The manuscript concludes that Monte Carlo runs on these two lattices can locate an Ising transition at both anisotropies, because every coloured square fits inside its box. The model is a square lattice of classical spins with exchange $J$ and weak easy-axis anisotropy $K$. Each square's side is the length beyond which anisotropy outweighs exchange stiffness, and Ising scaling requires both lattices to be much larger than that.

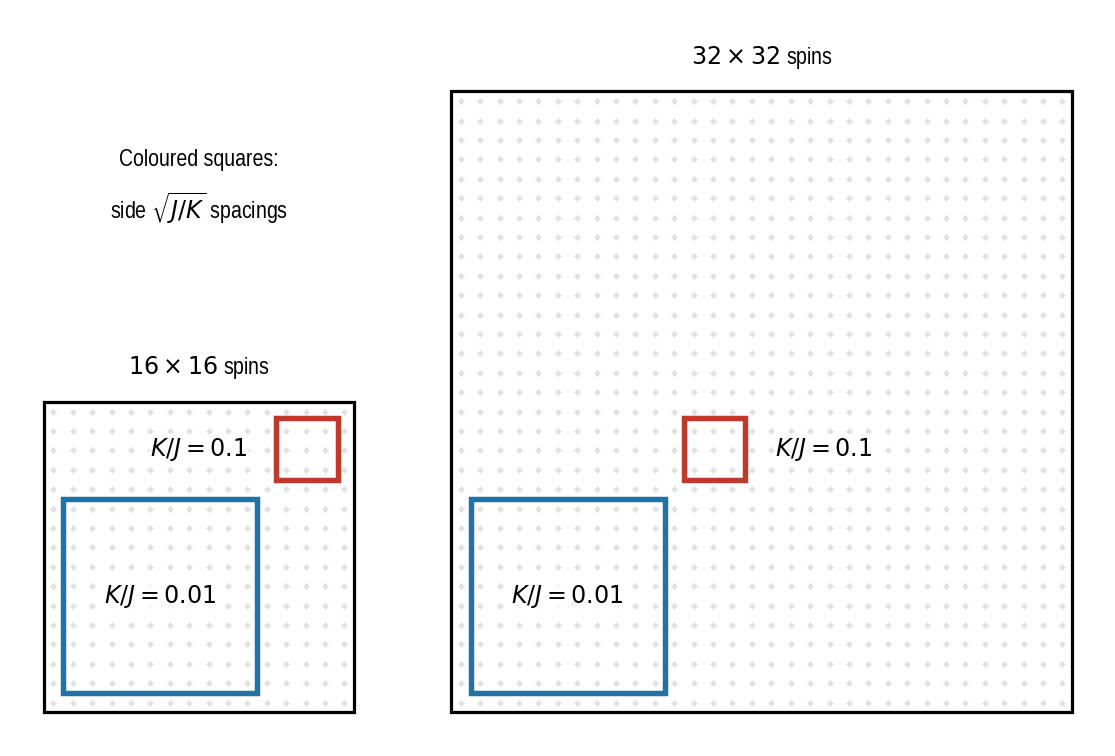

Fitting is not enough. About five red sides span the left box, but not even two blue ones do. To give blue the same room as red, the smaller lattice would need a side five times the number of grey dots along a blue edge.

The squares also use the bare $J$ and $K$. In a one-loop estimate, long-wave fluctuations that halve the stiffness cut the anisotropy to an eighth. Stiffness over anisotropy then rises fourfold and the length doubles, so the blue square would outgrow the left box. A magnet with $K/J=0.0025$ starts at that size before any softening.

Please estimate the softened length at the simulated temperatures, and repeat the analysis on larger pairs of lattices until the inferred transition temperature stops shifting.